## How densely can charged catalyst colloids pack on a surface before electroless plating?

**Question.** I model the activation step as irreversible adsorption of equal, charged catalyst colloids from a salt solution. Each adsorbed colloid repels later arrivals, so adsorption must stop at some number per area. How do I derive that number from the pair repulsion, and what does it come to for weakly charged colloids of radius 3 nm in 0.1 mol/L of salt?

---

**Answer.** The repulsion turns each sphere of radius $a$ into an effective disk of diameter $s\ge 2a$, and random sequential adsorption of such disks sets the density:

$$
s=\frac1\kappa\,W\!\left(2\kappa a\,\frac{B}{k_BT}\,e^{2\kappa a}\right),\qquad
N=\frac{4\theta_J}{\pi s^2},\qquad B\ge k_BT .
$$

Here $1/\kappa$ is the Debye length, $B$ is the pair energy at contact, $W$ is the Lambert function and $\theta_J$ is the jamming coverage of equal disks. I use SI units and derive the formulas from the following premises.

### Premises

1. **Solution.** The salt is a dissolved 1:1 electrolyte with number density $n$ of each ion, permittivity $\varepsilon$ and temperature $T$. The potential $\psi$ obeys the linearised Poisson–Boltzmann equation and vanishes far from the colloids.
2. **Colloids.** All colloids are spheres of radius $a$. An isolated one has the uniform surface potential $\psi_0$.
3. **Pair energy.** Each sphere is represented by the point source in the electrolyte that produces the same outside potential. The response of one sphere's surface and ion-free interior to the other sphere is left out, and so is the influence of the substrate on the pair energy.
4. **Adsorption.** The centres of adsorbed spheres lie in one unbounded plane. Attempts come one at a time at uniformly random positions. An attempt succeeds if the new sphere overlaps no earlier one and its pair energy with each earlier one, taken separately, is at most $k_BT$. Otherwise the sphere leaves. Adsorbed spheres neither move nor detach.

### Step 1: the potential around one colloid

Write $y=e\psi/k_BT$. The Boltzmann factors of the two ions give the charge density

$$
\rho=en\left(e^{-y}-e^{y}\right)=-2en\sinh y .
$$

Poisson's equation $\nabla^2\psi=-\rho/\varepsilon$, with $\sinh y$ replaced by $y$, becomes

$$
\nabla^2\psi=\kappa^2\psi,\qquad \kappa^2=\frac{2e^2n}{\varepsilon k_BT}.
$$

For spherical symmetry $\nabla^2\psi=(1/r)\,d^2(r\psi)/dr^2$. The product $r\psi$ is therefore a sum of $e^{-\kappa r}$ and $e^{\kappa r}$. The growing term is excluded because $\psi$ vanishes at infinity, and $\psi(a)=\psi_0$ fixes the other coefficient:

$$
\psi(r)=\psi_0\,\frac ar\,e^{-\kappa(r-a)},\qquad r\ge a .
$$

Gauss's law on the surface of the sphere gives the charge it carries:

$$
Q=-4\pi a^2\varepsilon\,\psi'(a)=4\pi\varepsilon a(1+\kappa a)\psi_0 .
$$

### Step 2: the repulsion between two colloids

A point charge $q$ in the same electrolyte has the potential

$$
\varphi(r)=\frac{q\,e^{-\kappa r}}{4\pi\varepsilon r},
$$

since this solves the linear equation for $r>0$ and approaches the Coulomb potential as $r\to0$. It equals the outside potential of the colloid if

$$
q=4\pi\varepsilon a\psi_0e^{\kappa a}.
$$

This source strength differs from $Q$ because the point source has ions around it where the colloid has its interior.

Now place two such sources at a distance $r$ and charge them together, with charges $\lambda q$ and $\lambda$ rising from 0 to 1. At stage $\lambda$ each source feels the potential $\lambda\varphi(r)$ of the other. Adding $q\,d\lambda$ to both costs the mutual work $2\lambda q\varphi(r)\,d\lambda$. The work against each source's own potential does not depend on $r$ and drops out of the interaction. The reversible work at constant temperature is thus the interaction free energy

$$
U(r)=\int_0^1 2\lambda q\varphi(r)\,d\lambda=q\varphi(r)
=\frac{4\pi\varepsilon a^2\psi_0^2}{r}\,e^{-\kappa(r-2a)} .
$$

Taking out the factor $2a/r$ leaves

$$
U(r)=B\,\frac{2a}{r}\,e^{-\kappa(r-2a)},\qquad B=2\pi\varepsilon a\psi_0^2 .
$$

At contact, $r=2a$, this gives $U=B$, which confirms the meaning of $B$.

### Step 3: from repulsion to a blocking diameter

Both $1/r$ and $e^{-\kappa r}$ decrease with $r$, so $U$ falls steadily from $B$ at contact to zero at infinity. If $B\ge k_BT$, there is one separation $s\ge2a$ at which $U(s)=k_BT$. Attempts with $r<s$ to some earlier sphere fail, and attempts with $r\ge s$ to all earlier spheres succeed.

To find $s$, start from

$$
B\,\frac{2a}{s}\,e^{2\kappa a}e^{-\kappa s}=k_BT .
$$

Multiply by $\kappa s\,e^{\kappa s}/k_BT$:

$$
(\kappa s)\,e^{\kappa s}=2\kappa a\,\frac{B}{k_BT}\,e^{2\kappa a}.
$$

The function $we^w$ rises from 0 to infinity for $w\ge0$, so a positive right-hand side has one positive solution $w$. That solution is the principal Lambert function $W$ of the right-hand side. Hence

$$
\boxed{\,s=\frac1\kappa\,W\!\left(2\kappa a\,\frac{B}{k_BT}\,e^{2\kappa a}\right)}
$$

If $B<k_BT$, every separation without overlap meets the energy criterion. The hard cores then set the blocking diameter, $s=2a$, and the Lambert formula does not apply.

The logarithm of the condition $U(s)=k_BT$ shows how far the repulsion reaches beyond contact:

$$
s-2a=\frac1\kappa\ln\!\left(\frac{B}{k_BT}\,\frac{2a}{s}\right)\le\frac1\kappa\ln\frac{B}{k_BT}.
$$

The inequality uses $s\ge2a$. At fixed $B$ the gap closes as the Debye length goes to zero.

### Step 4: from blocking diameter to saturation density

Draw a disk of diameter $s$ around each adsorbed centre. Two centres are at least $s$ apart exactly when their disks do not overlap. Premise 4 therefore describes random sequential adsorption of hard disks: random placement, rejection on overlap, and no later motion.

Measure all lengths in units of $s$. The process then contains no parameter, so its final number of disks per area $s^2$ is a pure number. Equivalently, the covered fraction

$$
\theta=N\,\frac{\pi s^2}{4}
$$

ends at a fixed value $\theta_J$. I take $\theta_J=$ 0.547, the known simulation result for equal disks in the plane, as a numerical input. Solving for $N$ gives

$$
\boxed{\,N=\frac{4\theta_J}{\pi s^2}}
$$

Two geometric bounds check this input.

- **Lower bound.** At saturation no area is left where a new centre could go. Disks of *radius* $s$ around the centres then cover the plane, apart from a set of zero area. This requires $N\pi s^2\ge1$, or $\theta_J\ge1/4$.
- **Upper bound.** By Thue's theorem no packing of equal disks is denser than the hexagonal one. That packing has one disk of area $\pi s^2/4$ per cell of area $\sqrt3\,s^2/2$, so $\theta_J\le\pi/(2\sqrt3)$, which is 0.907.

The input lies between the two bounds.

### Step 5: how much the cutoff matters

The cutoff $k_BT$ is a premise, so its influence on the answer should be known. Replace it by $u\,k_BT$ with $0<u\le B/k_BT$. The logarithm of the equation for $s$ becomes

$$
\kappa s+\ln(\kappa s)=2\kappa a+\ln\!\left(2\kappa a\,\frac{B}{k_BT}\right)-\ln u .
$$

Differentiate with respect to $\ln u$ at fixed $\kappa$, $a$ and $B/k_BT$:

$$
(\kappa s+1)\,\frac{d\ln s}{d\ln u}=-1 .
$$

Since $N\propto s^{-2}$,

$$
\frac{d\ln N}{d\ln u}=\frac{2}{1+\kappa s}.
$$

A higher cutoff admits closer neighbours and raises $N$. The larger $\kappa s$ is, the weaker this dependence becomes.

### Numerical illustration

Take $a=$ 3 nm, 0.1 mol/L of 1:1 salt and $T=$ 298 K. For the model solution I assume a relative permittivity of 80, and for the weakly charged colloid an assumed surface potential of 20 mV. The results below belong to this model.

**Linearisation.** The reduced surface potential $e\psi_0/k_BT$ is 0.779. The ratio $\sinh y/y$ increases with $y>0$, so along the profile of Step 1 it is largest at the surface, where it equals 1.10. By Gauss's law the colloid carries 13.6 elementary charges, an average value that need not be an integer.

**Blocking diameter.** The inputs give these values in turn:

| Quantity | Value |
|---|---|
| Debye length $1/\kappa$ | 0.971 nm |
| $2\kappa a$ | 6.18 |
| $B/k_BT$ | 1.30 |
| Argument of $W$ | 3870 |
| $\kappa s=W$ | 6.41 |
| Blocking diameter $s$ | 6.22 nm |

The condition $B\ge k_BT$ holds, so the Lambert formula applies. The blocking diameter exceeds the contact distance $2a$ by 0.22 nm.

**Saturation density.**

$$
N=\frac{4\theta_J}{\pi s^2}
$$

gives **1.80 × 10¹² colloids per cm²**. Uncharged spheres of the same radius, with $s=2a$, would saturate at $\theta_J/(\pi a^2)$, or 1.93 × 10¹² per cm². The repulsion thus lowers the limit by 6.9 %.

The plot below shows the saturation density against the colloid radius for three salt concentrations and for uncharged spheres, with the surface potential of the charged colloids held at 20 mV. Larger colloids saturate at a lower number per area. At each radius, less salt lowers the density further below that of uncharged spheres.

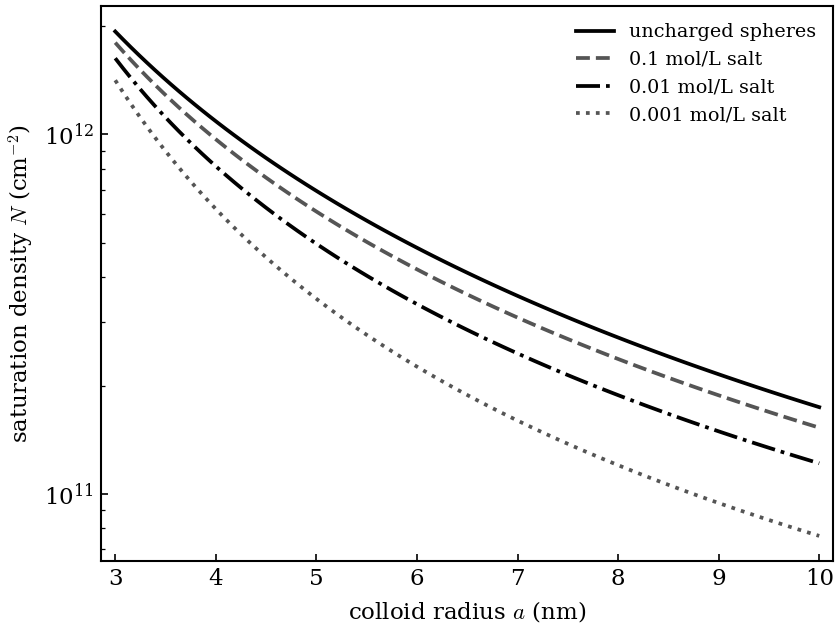

**Cutoff.** Halving the cutoff to $k_BT/2$ doubles the argument of $W$. The blocking diameter becomes 6.80 nm and the density 1.50 × 10¹² per cm², which is 16 % below the value for the cutoff $k_BT$.